# Ambipolar collapse time of an ion plasma track

An ion that crosses the blocking drift region of a power device leaves a thin column of electrons and holes. As the column widens by diffusion, the density on its axis falls. The **collapse time** $t_c$ is the time at which this density reaches the doping density of the drift region. At each **Predict** prompt, write down your answer before reading on.

## Premises and conventions

The ion travels along the $z$ axis at time $t=0$, and $r$ is the distance from that axis. The elementary charge is $q>0$, and the electron and hole densities are $n$ and $p$. Radial fields and fluxes count as positive when they point outward. Equations are in SI form.

- **P1, medium.** The drift region is n-type, with a uniform density $N$ of fully ionised donors, a permittivity $\varepsilon$ and a constant temperature $T$. It is unbounded in the radial direction. Thermally generated holes are left out, so $p$ is also the density of pairs.
- **P2, track.** The ion loses energy at a constant rate along its path and creates one pair for each amount $E_{eh}$ of energy lost. The pairs appear at once, with a Gaussian radial profile. Nothing depends on $z$ or on the azimuth.
- **P3, transport.** Carriers move by drift and diffusion with constant mobilities $\mu_n>\mu_p$. They are nondegenerate, so the Einstein relations $D_n=\mu_nV_T$ and $D_p=\mu_pV_T$ hold, with $V_T=k_BT/q$.
- **P4, no gain or loss.** After $t=0$ there is no generation, no recombination and no extraction along the axis.
- **P5, quasi-neutrality.** In the transport equations, $n=p+N$ at every radius. The model therefore contains no boundary between the column and its depleted surroundings.
- **P6, high injection.** The diffusion coefficient of the pairs is given its value for $p\gg N$ at all radii and times.

Steps 1 to 6 derive the collapse time from these premises. Steps 7 to 9 examine P5, P6 and P4 in turn.

## Step 1. From energy loss to initial density

Let $S$ be the linear energy transfer (LET), defined here as the energy lost per unit path length divided by the mass density $\rho_m$. The energy lost per unit length is then $\rho_mS$. Dividing by the pair energy gives the number of pairs per unit length, the **line density**

$$K=\frac{\rho_m S}{E_{eh}}. \tag{1}$$

Write the initial profile as $p(r,0)=p_i\,e^{-r^2/r_0^2}$. This defines $r_0$ as the radius at which the density is $1/e$ of its axial value. A profile written as $e^{-r^2/2\sigma^2}$ corresponds to $r_0=\sqrt2\,\sigma$.

> **Predict.** The axial density $p_i$ must be $K$ divided by an area. Which area?

Integrate over a cross-section, substituting $x=r^2/r_0^2$, so that $2\pi r\,dr=\pi r_0^2\,dx$:

$$K=\int_0^\infty p_i\,e^{-r^2/r_0^2}\,2\pi r\,dr=\pi r_0^2\,p_i\int_0^\infty e^{-x}dx=\pi r_0^2\,p_i .$$

The area is $\pi r_0^2$, and the initial condition is

$$p(r,0)=\frac{K}{\pi r_0^2}\,e^{-r^2/r_0^2}. \tag{2}$$

## Step 2. What screening requires

The electric field obeys Gauss's law,

$$\nabla\cdot\mathbf E=\frac{q}{\varepsilon}\,(p-n+N). \tag{3}$$

Before the ion arrives, the depleted part of the drift region holds no mobile carriers, and the source of the field is the donor charge $qN$. At a one-sided abrupt junction the field therefore falls linearly from $qNL/\varepsilon$ to zero over the depletion depth $L$. The voltage across the layer is the area of this triangle, $V=qNL^2/2\varepsilon$, so

$$L=\sqrt{\frac{2\varepsilon V}{qN}}. \tag{4}$$

> **Predict.** How many pairs per unit volume are needed to cancel the donor charge?

By Eq. (3), cancellation needs an excess $n-p=N$ of electrons over holes. If the holes are drawn out of a volume element, the largest excess that its own pairs can leave behind equals their initial density. The local stock is thus sufficient when the pair density is at least $N$.

We adopt this threshold as the definition of screening. The **screening core** is the region where $p\ge N$, and the track has **collapsed** when the core has vanished.

## Step 3. One flux for both carriers

With $E$ the radial field and a prime denoting $\partial/\partial r$, the radial particle fluxes of P3 are

$$\Gamma_n=-\mu_n nE-D_n n',\qquad \Gamma_p=\mu_p pE-D_p p'.$$

Any axial flux is independent of $z$ by P2 and has no divergence. With P4, the continuity equations are

$$\frac{\partial n}{\partial t}=-\frac1r(r\Gamma_n)',\qquad \frac{\partial p}{\partial t}=-\frac1r(r\Gamma_p)'.$$

> **Predict.** Electrons diffuse faster than holes. Which way must the radial field point if the column is to stay neutral?

Subtract the two continuity equations. Since $n-p=N$ is constant, $r(\Gamma_p-\Gamma_n)$ does not depend on $r$. It vanishes on the axis, where there is no source, so $\Gamma_n=\Gamma_p$ at every radius. P5 also gives $n'=p'$. Equating the fluxes yields

$$\mu_p pE-D_p p'=-\mu_n nE-D_n p',$$

and hence

$$E=-\frac{(D_n-D_p)\,p'}{\mu_n n+\mu_p p}. \tag{5}$$

Where the density falls outward, $p'<0$ and $E>0$. The field points outward, holding the electrons back and pushing the holes on.

Insert Eq. (5) into the hole flux:

$$\Gamma_p=-\left[\frac{\mu_p p\,(D_n-D_p)}{\mu_n n+\mu_p p}+D_p\right]p'=-\frac{\mu_p pD_n+\mu_n nD_p}{\mu_n n+\mu_p p}\,p'.$$

The terms in $\mu_p pD_p$ have cancelled. Using the Einstein relations and $n=p+N$, the common flux becomes $-D(p)\,p'$, with

$$D(p)=\frac{D_nD_p\,(N+2p)}{D_nN+(D_n+D_p)\,p}. \tag{6}$$

The pair density therefore obeys

$$\frac{\partial p}{\partial t}=\frac1r\big(r\,D(p)\,p'\big)'. \tag{7}$$

> **Predict.** What does $D(p)$ become for $p\ll N$, and what for $p\gg N$?

For $p\to0$, Eq. (6) gives $D_p$, the coefficient of the minority carriers. For $p\gg N$ it tends to the **ambipolar diffusion coefficient**

$$D_a=\frac{2D_nD_p}{D_n+D_p}, \tag{8}$$

the harmonic mean of $D_n$ and $D_p$. Premise P6 replaces $D(p)$ by $D_a$, which makes Eq. (7) linear:

$$\frac{\partial p}{\partial t}=\frac{D_a}{r}\,(r\,p')'. \tag{9}$$

## Step 4. The spreading Gaussian

By P4 the line density stays equal to $K$. Try a Gaussian with this normalisation, a time-dependent $1/e$ radius $w(t)$ and an area $A=\pi w^2$:

$$p(r,t)=\frac{K}{A}\,e^{-\pi r^2/A}.$$

> **Predict.** Which quantity grows at a constant rate, the radius $w$ or the area $A$?

The time derivative acts on both the prefactor and the exponent:

$$\frac{\partial p}{\partial t}=\frac1A\frac{dA}{dt}\left(\frac{\pi r^2}{A}-1\right)p .$$

The radial derivative is $p'=-(2\pi r/A)\,p$. A second differentiation gives

$$\frac1r(r\,p')'=\left(-\frac{4\pi}{A}+\frac{4\pi^2r^2}{A^2}\right)p=\frac{4\pi}{A}\left(\frac{\pi r^2}{A}-1\right)p .$$

The two sides of Eq. (9) have the same dependence on $r$. They agree at every radius if $dA/dt=4\pi D_a$, so it is the area that grows at a constant rate. Equation (2) fixes $A(0)=\pi r_0^2$, and

$$p(r,t)=\frac{K}{A(t)}\,e^{-\pi r^2/A(t)},\qquad A(t)=\pi r_0^2+4\pi D_at. \tag{10}$$

The linear diffusion equation has a unique bounded solution for given initial data, so Eq. (10) is the solution we seek.

## Step 5. The collapse time

> **Predict.** At which radius does the density last fall below $N$? What is the area $A$ at that moment?

The profile (10) has its maximum on the axis, so the axis is the last part of the core to survive. The density there is

$$p_0(t)=p(0,t)=\frac{K}{\pi r_0^2+4\pi D_at},$$

which decreases monotonically. It equals $N$ when $A=K/N$, that is, when $\pi r_0^2+4\pi D_at=K/N$. Solving for the time gives the result:

$$\boxed{\,t_c=\frac{K/N-\pi r_0^2}{4\pi D_a},\qquad K=\frac{\rho_mS}{E_{eh}}\,} \tag{11}$$

Equation (11) holds under P1 to P6, with the screening criterion of Step 2, and for $K/N>\pi r_0^2$. If this inequality is not met, the initial axial density does not exceed $N$, and no core of finite radius forms.

Define $t_0=r_0^2/4D_a$, the time in which a line of zero width would spread to the radius $r_0$. Equation (11) then reads

$$t_c+t_0=\frac{K}{4\pi D_aN}. \tag{12}$$

The initial radius enters as a shift of the time origin. For $\pi r_0^2\ll K/N$, the collapse time is proportional to the LET and inversely proportional to the doping. The radius of the Gaussian at collapse, $w_c=\sqrt{K/\pi N}$, depends on neither $r_0$ nor $D_a$.

## Step 6. The life of the screening core

> **Predict.** The Gaussian widens at all times. Does the core widen too?

The core radius $r_s$ follows from $p(r_s,t)=N$. Taking the logarithm of Eq. (10) gives

$$\pi r_s^2=A\,\ln\frac{K}{NA}. \tag{13}$$

The derivative of the right side with respect to $A$ is $\ln(K/NA)-1$. It is positive for $A<K/eN$ and negative for larger $A$. A track with $\pi r_0^2<K/eN$ therefore has a core that first grows and then shrinks. The largest radius and the time at which it is reached are

$$r_{\max}=\sqrt{\frac{K}{\pi eN}},\qquad t_m=\frac{K/eN-\pi r_0^2}{4\pi D_a}. \tag{14}$$

The number of pairs per unit length inside the core is

$$Q=\int_0^{r_s}p\,2\pi r\,dr=K\left(1-e^{-\pi r_s^2/A}\right)=K-NA,$$

where the last equality uses Eq. (13). The core starts with $K-\pi r_0^2N$ pairs per unit length and loses them at the constant rate $N\,dA/dt=4\pi D_aN$. Dividing the stock by the rate reproduces Eq. (11).

## Step 7. Checking quasi-neutrality

The field (5) needs a charge to sustain it, whereas P5 sets the net charge to zero in the transport equations. Consistency requires the imbalance $\delta=p-n+N$ to be small compared with the pair density.

> **Predict.** As the track spreads, both its density and its field gradient fall. Does the relative imbalance on the axis grow?

Insert the Gaussian into Eq. (5):

$$E=\frac{2\pi r}{A}\,\frac{(D_n-D_p)\,p}{\mu_nN+(\mu_n+\mu_p)\,p}.$$

Near the axis $E$ is proportional to $r$, so its divergence $(rE)'/r$ tends to $2E/r$. Equation (3), together with $p_0A=K$, then gives

$$\frac{\delta(0,t)}{p_0}=\frac{4\pi\varepsilon}{qK}\,\frac{(D_n-D_p)\,p_0}{\mu_nN+(\mu_n+\mu_p)\,p_0}.$$

The last factor decreases as $p_0$ falls, so the relative imbalance does not grow. Dropping the positive term $\mu_nN$ gives a bound that is independent of time:

$$\frac{\delta(0,t)}{p_0}<\eta=\frac{4\pi\varepsilon V_T}{qK}\,\frac{\mu_n-\mu_p}{\mu_n+\mu_p}. \tag{15}$$

The ambipolar field is thus consistent with P5 on the axis whenever $\eta\ll1$.

## Step 8. Removing the high-injection premise

At collapse $p\le N$ at every radius, so the condition $p\gg N$ behind P6 is no longer met. We now keep P1 to P5 and use the full coefficient (6).

> **Predict.** Does the full coefficient make the collapse earlier or later? Can the time change by a factor of ten?

Subtraction gives

$$D(p)-D_p=\frac{D_p(D_n-D_p)\,p}{D_nN+(D_n+D_p)\,p},$$

$$D_a-D(p)=\frac{D_a(D_n-D_p)\,N/2}{D_nN+(D_n+D_p)\,p}.$$

Neither difference is negative, so $D_p\le D(p)\le D_a$.

To turn this into a bound on the axial density, use the area variable $s=\pi r^2$. Let $m(s,t)=\int_0^s p\,ds$ be the number of pairs per unit length inside the radius $r$, so that $p=\partial m/\partial s$. This number changes through the flux across the circle of radius $r$, at the rate $2\pi rD\,p'$. Since $p'=2\pi r\,\partial p/\partial s$,

$$\frac{\partial m}{\partial t}=4\pi s\,D(p)\,\frac{\partial^2m}{\partial s^2}.$$

For a constant coefficient $D_0$, Step 4 supplies the solution $m_0=K(1-e^{-s/A_0})$, with $A_0=\pi r_0^2+4\pi D_0t$. Its second derivative with respect to $s$ is negative. The difference $u=m-m_0$ obeys

$$\frac{\partial u}{\partial t}-4\pi s\,D(p)\,\frac{\partial^2u}{\partial s^2}=4\pi s\,\big[D(p)-D_0\big]\frac{\partial^2m_0}{\partial s^2}.$$

Both solutions start from the same profile and have the same total $K$. Hence $u$ vanishes at $t=0$, at $s=0$ and as $s\to\infty$. We take the solution to be smooth and apply the maximum principle for parabolic equations. With zero initial and boundary values and a non-negative diffusion coefficient, a source that is nowhere negative gives $u\ge0$, and one that is nowhere positive gives $u\le0$.

For $D_0=D_a$ the source is nowhere negative, and for $D_0=D_p$ it is nowhere positive. Because $u=0$ at $s=0$, the slope $\partial u/\partial s$ there cannot have the opposite sign to $u$. That slope is the difference of the axial densities, so

$$\frac{K}{\pi r_0^2+4\pi D_at}\le p(0,t)\le\frac{K}{\pi r_0^2+4\pi D_pt}.$$

The time $t_*$ at which the axial density of Eq. (7) reaches $N$ therefore satisfies

$$t_c\le t_*\le\frac{D_a}{D_p}\,t_c=\frac{2\mu_n}{\mu_n+\mu_p}\,t_c. \tag{16}$$

The full coefficient can delay the collapse, but by less than a factor of two.

## Step 9. Allowing pairs to be lost

Return to P6, and relax P4 by adding a loss term $-p/\tau$ to the right side of Eq. (9), with a constant removal time $\tau$.

> **Predict.** How long must $\tau$ be for Eq. (11) to survive?

Substituting $p=f\,e^{-t/\tau}$ cancels the loss term and leaves Eq. (9) for $f$. The solution is thus Eq. (10) multiplied by $e^{-t/\tau}$. By Eq. (12), its axial density reaches $N$ at the time $t_\tau$ given by

$$(t_\tau+t_0)\,e^{t_\tau/\tau}=t_c+t_0. \tag{17}$$

The left side increases with both $t_\tau$ and $1/\tau$. Hence $t_\tau<t_c$, and faster removal brings an earlier collapse. Multiplying by $e^{t_0/\tau}/\tau$ puts the left side in the form $ye^y$, with $y=(t_\tau+t_0)/\tau$. The inverse of this function is the principal branch $W_0$ of the Lambert function, so

$$t_\tau=\tau\,W_0\!\left(\frac{t_c+t_0}{\tau}\,e^{t_0/\tau}\right)-t_0. \tag{18}$$

Equation (17) also gives $t_c-t_\tau=(t_c+t_0)(1-e^{-t_\tau/\tau})$. Using $1-e^{-x}<x$ for $x>0$, and then $t_\tau<t_c$, we find

$$\frac{t_c-t_\tau}{t_c}<\frac{K}{4\pi D_aN\tau}.$$

A sufficient condition for Eq. (11) to survive is therefore $\tau\gg K/4\pi D_aN$.

A column of finite length supplies one such removal time. At high injection, with $n=p$, the three-dimensional continuity equations for electrons and holes are

$$\frac{\partial p}{\partial t}=\mu_n\nabla\cdot(p\mathbf E)+D_n\nabla^2p,\qquad \frac{\partial p}{\partial t}=-\mu_p\nabla\cdot(p\mathbf E)+D_p\nabla^2p.$$

Multiply the first by $\mu_p$ and the second by $\mu_n$, and add. The field drops out, leaving $\partial p/\partial t=D_a\nabla^2p$. Now replace the uniform track of P2 by one with the axial profile $\sin(\pi z/L)$ between fixed absorbing ends at $z=0$ and $z=L$, with $K$ its line density at the midplane. The axial term is $D_a\,\partial^2p/\partial z^2=-(\pi^2D_a/L^2)\,p$, a loss with the removal time

$$\tau_z=\frac{L^2}{\pi^2D_a}. \tag{19}$$

## Numerical illustration: a bromine track in a 600 V silicon MOSFET

Take a model of the drift region of a silicon power MOSFET that blocks 600 V at 300 K, crossed along the field by a bromine ion. The static dielectric constant of silicon is 11.7 (compiled value, Ioffe Institute). The other inputs are assumed parameters, so the results are those of the model.

| Assumed parameter | Value |
|---|---|
| Donor density $N$ | 3 × 10¹⁴ cm⁻³ |
| Mass density $\rho_m$ | 2.3 g/cm³ |
| LET of the ion, $S$ | 40 MeV cm²/mg |
| Pair energy $E_{eh}$ | 3.6 eV |
| Initial radius $r_0$ | 0.5 µm |
| Electron mobility $\mu_n$ | 1400 cm²/(V s) |
| Hole mobility $\mu_p$ | 450 cm²/(V s) |

Equation (1) gives a line density of 2.56 × 10¹⁰ pairs per centimetre, or 0.409 pC/µm of each sign of charge. The Einstein relations give 36.2 cm²/s for $D_n$ and 11.6 cm²/s for $D_p$. By Eq. (8), $D_a$ is 17.6 cm²/s.

> **Predict.** The area $K/N$ is 8520 µm². Does the initial radius matter for $t_c$?

The initial area $\pi r_0^2$ is 0.785 µm², a fraction 9.2 × 10⁻⁵ of $K/N$. Setting $r_0$ to zero would change $t_c$ by less than one part in a thousand. Equation (11) gives a **collapse time of 385 ns**.

Equations (10), (13) and (14) trace the history of the track:

| Time (ns) | Gaussian radius $w$ (µm) | Axial density (cm⁻³) | Core radius $r_s$ (µm) |
|---|---|---|---|
| 0 | 0.5 | 3.25 × 10¹⁸ | 1.52 |
| 1 | 2.70 | 1.12 × 10¹⁷ | 6.57 |
| 10 | 8.41 | 1.15 × 10¹⁶ | 16.1 |
| 142 ($t_m$) | 31.6 | 8.15 × 10¹⁴ | 31.6 |
| 385 ($t_c$) | 52.1 | 3.00 × 10¹⁴ | 0 |

The neutrality parameter $\eta$ of Eq. (15) is 4.2 × 10⁻⁵, so the condition $\eta\ll1$ is met. With the full coefficient $D(p)$, Eq. (16) places the loss-free collapse between 385 ns and 583 ns.

> **Predict.** Equation (4) gives a depletion depth of 50.9 µm, close to the final radius of the Gaussian. If the column had this length, absorbing ends and the initial profile $\sin(\pi z/L)$ of Step 9, with the line density $K$ at its midplane, would the loss matter?

Equation (19) gives a removal time of 149 ns, which is shorter than $t_c$, so the condition of Step 9 is not met. By Eq. (18), the midplane of this sine-profile column collapses after 145 ns, less than half of $t_c$, and any additional removal rate shortens this time further. The value of 385 ns is the collapse time under radial ambipolar diffusion alone, and it is an upper bound on $t_\tau$ for every removal time.

The time $t$ runs along the horizontal axis of the figure, which shows the axial density of the bromine track for the parameters listed above; collapse occurs where a curve crosses $N$. Without loss the density falls almost as $1/t$ and reaches $N$ at 385 ns with the coefficient $D_a$ and at 583 ns with $D_p$, and the solution for the full $D(p)$ lies between these two curves. With the removal time $\tau_z$ of 149 ns, the midplane density bends away from the $D_a$ curve and reaches $N$ after only 145 ns.

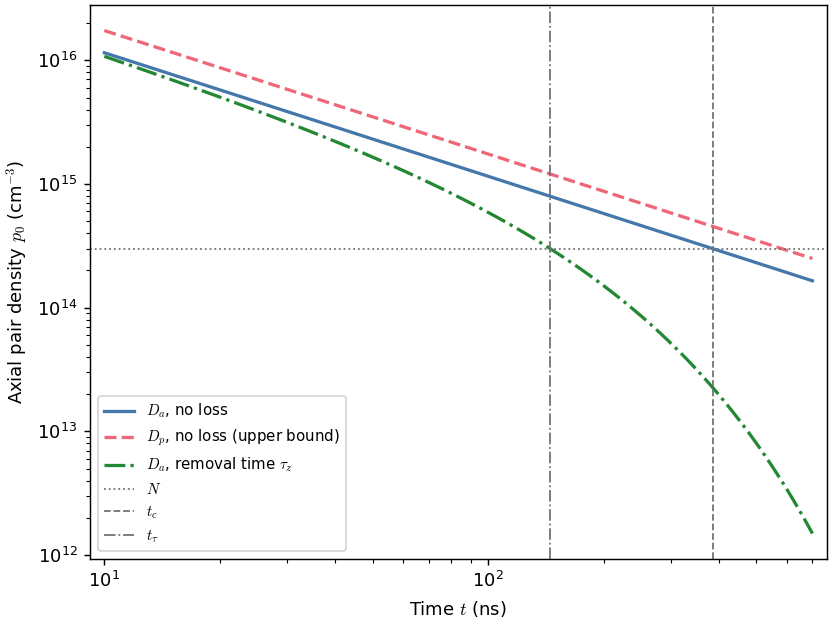

